An electron with $l=1$ and energy $E=0$ moves in the field of a bare nucleus with $Z=80$. We follow its radial function $g(r)$ outward through A, B and C. The scalar-relativistic equation used here omits spin-orbit coupling, so its power law near the nucleus belongs to neither $p_{1/2}$ nor $p_{3/2}$. Relativity enters through a mass factor $M=1-V/2c^2$, which outside the nucleus is $1+b/r$. The nucleus is a uniformly charged sphere of radius $R$.

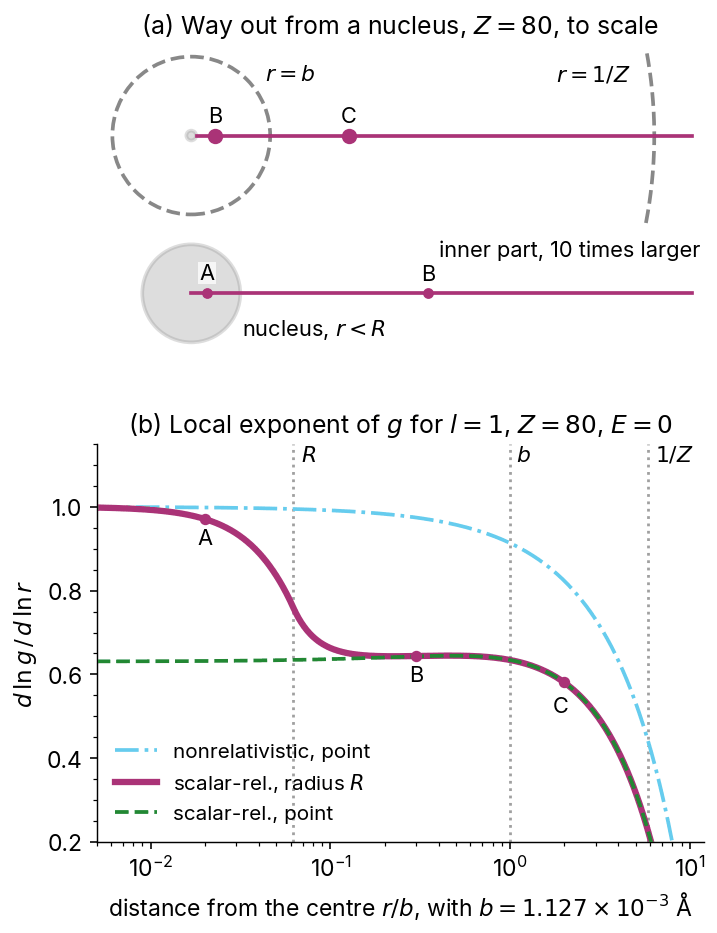

**1. At the centre of the nucleus $M\approx25$. Why does the magenta curve still start where the nonrelativistic one does?**

The potential is finite and smooth there, so $M$ is large but almost constant. A constant mass factor does not change the power with which $g$ starts; angular momentum alone sets it, as $r^l$. By A the exponent has slipped slightly: $M$ has begun to fall, and the Coulomb attraction, multiplied by this large $M$, already bends $g$ over.

**2. Around B, the electron's distance grows from $0.2b$ to $0.8b$. By what factor does $g$ grow?**

The magenta curve is nearly flat here, so $g\propto r^s$, with $s$ the height at B. Then $4^s\approx2.4$. The light blue curve, averaged over the same stretch, gives about 3.8. Relativity makes the wave rise more slowly, mainly because $M$ now falls steeply with distance.

**3. From B to C, $M$ drops from 4.3 to 1.5. Why doesn't the exponent climb back towards 1?**

It has no room to. Compare the two dashed arcs on the upper line of (a): relativity fades beyond $r=b$, but by $r=1/Z$ the Coulomb attraction is already bending $g$ over. Even the light blue curve, which has no relativity in it, falls steeply between these marks. The ratio of the two lengths is $2c^2/Z^2$ in atomic units. For $Z=1$ it would be 6400 times larger, nearly 40 000, and the exponent would have space to come close to 1.

**4. At C, can the shape of $g$ still tell that the nucleus has a size?**

Hardly: magenta and green coincide there. To see how fast the memory fades, start at the line $R$, where the two curves are clearly apart. Outside the nucleus, the finite size mixes a second solution into $g$. Where $M\approx b/r$, the two solutions are powers whose exponents add up to $-2$, so the second is $r^{-s-2}$. Relative to $r^s$ it fades as $r^{-(2s+2)}$, roughly $r^{-3.3}$.

The gap between the curves should therefore shrink to about $2^{-3.3}\approx0.10$ of its initial size at $2R$, and to $3^{-3.3}\approx0.03$ at $3R\approx0.19b$. That is where the green dashes disappear into the magenta line, well before B. What the nucleus's size can still change farther out is the overall scale of $g$, which a logarithmic slope doesn't record.